## Through-cracking of a bonded multilayer on a compliant underlayer

A channel that cuts through a whole stack of films draws its energy from the net tension of the stack and pays for it in every layer it crosses. When the stack rests on a compliant underlayer, both sides of the cut can draw back over a long distance. The criterion below follows from an energy minimisation that includes both effects.

### Premises and conventions

The $x$ axis lies in the film plane perpendicular to the channel, the $y$ axis runs along the channel, and $z$ is normal to the films. The channel plane is $x=0$. Tensile stress is positive.

1. **Stack.** Layer $i$ has thickness $h_i$, Young's modulus $E_i$, Poisson ratio $\nu_i$ and initial stress $\sigma_i$ along $x$. The layers are isotropic, linearly elastic and bonded. They move together: at a given $x$ all have the same displacement $u(x)$ along $x$. The stack stays flat, and the stress along $z$ is zero.
2. **Underlayer.** It has thickness $t$ and shear modulus $\mu$, adheres to the stack above and to a rigid substrate below, and is free of shear before cracking. It stores energy through the uniform shear strain $u/t$ alone. It does not crack.
3. **Channel.** One isolated channel cuts all layers of the stack, and the stack extends without limit on both sides. The channel is long and advances in a steady state, so its front and the fields around it move without changing shape. Far behind the front the deformation is independent of $y$ and has no displacement along $y$.
4. **Fracture energy.** $\Gamma_i$ is the energy needed per unit area of crack plane in layer $i$, with both new faces counted together. No interface debonds, and no other dissipation occurs.

Three sums describe the stack:

$$
N=\sum_i \sigma_i h_i,\qquad A=\sum_i E_i' h_i,\qquad R=\sum_i \Gamma_i h_i,
\qquad E_i'=\frac{E_i}{1-\nu_i^2}.
$$

Here $N$ is the initial force per unit length along $y$, $A$ is the stretching stiffness, and $R$ is the fracture energy per unit length of channel.

The result to be derived is that the channel can advance if and only if

$$
N>0\qquad\text{and}\qquad N^2\sqrt{\frac{t}{\mu A}}\;\ge\;\sum_i\Gamma_i h_i .
$$

### Step 1: stiffness of one layer

Far behind the front, cracking changes the strain along $x$ by $\varepsilon=u'(x)$, where the prime on $u$ denotes $d/dx$. The strain along $y$ does not change, and the stress along $z$ remains zero. Hooke's law for the stress changes $\Delta\sigma_x$ and $\Delta\sigma_y$ therefore reads

$$
0=\frac{\Delta\sigma_y-\nu_i\Delta\sigma_x}{E_i},
\qquad
\varepsilon=\frac{\Delta\sigma_x-\nu_i\Delta\sigma_y}{E_i}.
$$

The first equation gives $\Delta\sigma_y=\nu_i\Delta\sigma_x$. Inserted in the second, it gives

$$
\varepsilon=\frac{1-\nu_i^2}{E_i}\,\Delta\sigma_x
\quad\Longrightarrow\quad
\Delta\sigma_x=E_i'\,\varepsilon .
$$

During the change the stress along $x$ is $\sigma_i+E_i'e$, with $e$ rising from 0 to $\varepsilon$. The change of elastic energy per unit volume is thus

$$
\int_0^{\varepsilon}(\sigma_i+E_i'e)\,de=\sigma_i\varepsilon+\tfrac12E_i'\varepsilon^2 .
$$

The initial stress along $y$ does no work, because the strain along $y$ does not change.

### Step 2: energy of the cracked cross-section

Consider the side $x>0$. Multiplying the energy density of each layer by $h_i$ and summing gives $Nu'+\tfrac12Au'^2$ per unit area of film. The underlayer contributes

$$
t\cdot\tfrac12\mu\left(\frac{u}{t}\right)^2=\tfrac12 k u^2,
\qquad k=\frac{\mu}{t}.
$$

The energy change on this side, per unit length along $y$, is

$$
\Phi[u]=\int_0^\infty\left(Nu'+\tfrac12Au'^2+\tfrac12ku^2\right)dx .
$$

The rigid substrate does not move and the crack faces carry no applied load, so external forces do no work. $\Phi$ is therefore the full change of potential energy on this side.

Finite elastic energy requires $u^2$ and $u'^2$ to be integrable. Then $(u^2)'=2uu'$ is integrable too, so $u^2$ has a limit at large $x$. That limit must be zero because $u^2$ is integrable. With $p=u(0^+)$, the first term becomes

$$
\int_0^\infty Nu'\,dx=-Np .
$$

### Step 3: minimisation by completing a square

The two quadratic terms satisfy

$$
Au'^2+ku^2=\left(\sqrt A\,u'+\sqrt k\,u\right)^2-\sqrt{Ak}\,(u^2)' ,
$$

since the cross term of the square is $2\sqrt{Ak}\,uu'=\sqrt{Ak}\,(u^2)'$. Integration from 0 to infinity, with $u\to0$ at infinity, gives

$$
\Phi[u]=-Np+\tfrac12\sqrt{Ak}\,p^2
+\tfrac12\int_0^\infty\left(\sqrt A\,u'+\sqrt k\,u\right)^2dx .
$$

The last integral is nonnegative. For a given $p$ it vanishes when $u'=-\sqrt{k/A}\,u$, that is, when

$$
u(x)=p\,e^{-x/\ell},\qquad
\ell=\sqrt{\frac Ak}=\sqrt{\frac{At}{\mu}} .
$$

The length $\ell$ is the distance over which the stack draws back from the channel.

The side $x<0$ is the mirror image. Let $q=-u(0^-)$ be the distance by which its face retreats. After minimisation over the profiles on both sides, the energy change is

$$
\Phi_{\rm tot}(p,q)=\tfrac12\sqrt{Ak}\,(p^2+q^2)-N(p+q).
$$

The crack faces cannot interpenetrate, so the opening must satisfy $p+q\ge0$. Two cases follow.

**Net compression or zero net force, $N\le0$.** Both terms of $\Phi_{\rm tot}$ are nonnegative. The minimum is zero, at $p=q=0$. The channel stays closed and releases no energy. With positive fracture energies it cannot advance.

**Net tension, $N>0$.** Completing the squares in $p$ and $q$ gives

$$
\Phi_{\rm tot}
=\tfrac12\sqrt{Ak}\left[\left(p-\frac{N}{\sqrt{Ak}}\right)^2+\left(q-\frac{N}{\sqrt{Ak}}\right)^2\right]
-\frac{N^2}{\sqrt{Ak}} .
$$

The minimum lies at

$$
p=q=u_0=\frac{N}{\sqrt{Ak}}=\frac{N\ell}{A},
$$

which is positive and so respects the contact condition. The energy released per unit length of channel is

$$
W=-\Phi_{\rm tot}^{\min}=\frac{N^2}{\sqrt{Ak}}
=N^2\sqrt{\frac{t}{\mu A}} .
$$

### Step 4: force balance and closure work

The minimising profile on the right-hand side is $u=u_0e^{-x/\ell}$. It obeys

$$
Au''=\frac{\mu}{t}u,\qquad N+Au'(0^+)=0 .
$$

The first equation balances the change of stack force along $x$ against the shear traction of the underlayer. The second states that the crack face carries no net force.

The stress in layer $i$ after cracking is

$$
s_i(x)=\sigma_i-E_i'\frac NA e^{-x/\ell},
\qquad
\sum_i h_is_i(x)=N\left(1-e^{-x/\ell}\right).
$$

At the crack face the resultant vanishes. The individual stresses vanish there if and only if $\sigma_i/E_i'=N/A$ in every layer. Otherwise the common displacement leaves a set of layer stresses with zero resultant, and their energy is not released in this model.

The released energy can also be found from the work of closing forces. Let forces of magnitude $P$ per unit length hold the two faces together, and let $P$ fall slowly from $N$ to 0. The face condition becomes $N+Au'(0^+)=P$, so each face retreats by $(N-P)\ell/A$ and the opening is

$$
\delta(P)=\frac{2(N-P)\ell}{A}.
$$

The work extracted by the holding forces is

$$
\int P\,d\delta=\int_0^N P\,\frac{2\ell}{A}\,dP=\frac{N^2\ell}{A}
=N^2\sqrt{\frac{t}{\mu A}},
$$

which equals $W$.

### Step 5: steady advance of the channel

Let the channel advance by $da$. In the steady state the region around the front is carried forward unchanged, so its energy is the same before and after. The net effect is that a slice of length $da$ far ahead, still uncracked, is replaced by a slice of length $da$ far behind, fully cracked and relaxed. The elastic energy released is therefore $W\,da$, whatever the shape of the front.

The same advance creates a crack area $h_i\,da$ in each layer and consumes

$$
\sum_i\Gamma_ih_i\,da=R\,da .
$$

Energy conservation permits the advance if $W\,da\ge R\,da$. Together with the condition on $N$ from Step 3, this gives

$$
\boxed{\;N^2\sqrt{\frac{t}{\mu A}}\ge\sum_i\Gamma_ih_i,
\qquad N=\sum_i\sigma_ih_i>0,\qquad A=\sum_iE_i'h_i\;}
$$

Equality marks the threshold of quasi-static advance.

### Consequences

**Order of the layers.** The criterion contains the layers through three sums. Exchanging two layers leaves it unchanged within the stated premises.

**Critical values.** Solving the equality for the net force or for the underlayer thickness gives

$$
N_c=R^{1/2}\left(\frac{\mu A}{t}\right)^{1/4},
\qquad
t_c=\frac{\mu A R^2}{N^4}.
$$

For a fixed stack under net tension, channels can run if $t\ge t_c$.

**Thickness of the stack.** Let $H=\sum_ih_i$, and define the averages $\bar\sigma=N/H$, $\bar E=A/H$ and $\bar\Gamma=R/H$. Dividing the criterion by $H$ gives

$$
\bar\sigma^2\sqrt{\frac{Ht}{\mu\bar E}}\ge\bar\Gamma .
$$

If all layers are thickened by the same factor at fixed stresses and material parameters, the ratio $W/R$ grows as the square root of that factor. For a single layer, the averages are the layer's own values.

**Adding a thin layer.** Suppose a layer of small thickness $d$, stress $\sigma$, plane-strain modulus $E'$ and fracture energy $\Gamma$ joins the stack. The sums become $N+\sigma d$, $A+E'd$ and $R+\Gamma d$. Differentiation at $d=0$ gives

$$
\frac{d(W-R)}{dd}
=W\left(\frac{2\sigma}{N}-\frac{E'}{2A}\right)-\Gamma .
$$

For a stack at threshold, $W=R$ and $N=N_c$. To first order in $d$, the added layer then promotes cracking if

$$
\sigma>\sigma_*=\frac{N_c}{2}\left(\frac{\Gamma}{R}+\frac{E'}{2A}\right).
$$

Since $\sigma_*$ is positive, an added layer without stress moves the threshold stack away from cracking: it stiffens the stack and adds fracture energy without adding tension.

**Relative motion of the layers.** Consider an enlarged model in which the layers may also shear against each other, at an energy cost that vanishes for common motion. Every displacement used above remains admissible with the same energy, so the minimum cannot rise. The release is then at least $W$. The inequality $W\ge R$ with $N>0$ remains sufficient for advance in the enlarged model, while $W<R$ no longer excludes it.

### Numerical illustration: SiCN and SiCOH over a soft dielectric

A model stack consists of two SiCN layers, each 30 nm thick, alternating with two SiCOH layers, each 400 nm thick. It lies on a soft dielectric of thickness 1000 nm, whose shear modulus is assumed to be 100 MPa. The film parameters in the table are assumed as well.

| Assumed parameter | SiCN | SiCOH |
|---|---:|---:|
| Young's modulus (GPa) | 120 | 10 |
| Poisson ratio | 0.25 | 0.25 |
| Fracture energy (J/m²) | 5 | 3 |
| Initial stress, case T (MPa) | 150 | 80 |
| Initial stress, case C (MPa) | −150 | 80 |

The two cases differ in the sign of the SiCN stress. The plane-strain moduli are 128 GPa for SiCN and 10.7 GPa for SiCOH. Both cases share these sums and this decay length:

- stretching stiffness $A$ = 1.62 × 10⁴ N/m;
- fracture energy per unit channel length $R$ = 2.70 × 10⁻⁶ J/m;
- decay length $\ell$ = 1.27 × 10⁴ nm.

The criterion then gives:

| Quantity | Case T | Case C |
|---|---:|---:|
| Net force $N$ (N/m) | 73 | 55 |
| Released energy $W$ (J/m) | 4.19 × 10⁻⁶ | 2.38 × 10⁻⁶ |
| Ratio $W/R$ | 1.55 | 0.880 |
| Critical underlayer thickness $t_c$ (nm) | 416 | 1290 |

In case T the released energy exceeds the required energy, so a channel can run through the stack. Its opening far behind the front is $2u_0$ = 115 nm. In case C the compressive SiCN layers lower the net tension, and the released energy falls short of $R$. The model then excludes a steady through-channel, although the SiCOH layers carry the same tension as before.

Cases T and C are compared through the ratio $W/R$ as the underlayer thickness $t$ varies, with the film parameters and layer thicknesses of each case and the shear modulus $\mu$ = 100 MPa held fixed. Both curves rise with $t$, but case T reaches the threshold $W=R$ at 416 nm and case C only at 1290 nm. Between these two thicknesses, a channel can run in case T but not in case C.

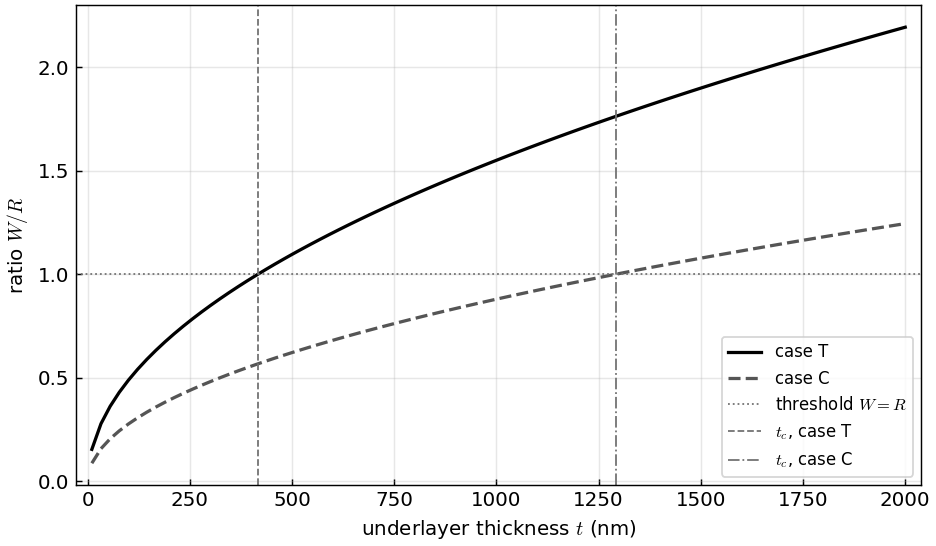

The threshold net force is $N_c$ = 58.6 N/m. With the SiCOH stress held fixed, it corresponds to a SiCN stress of −89.4 MPa. Starting from this threshold stack, an additional thin SiCN layer promotes cracking to first order if its own tension exceeds $\sigma_*$ = 170 MPa.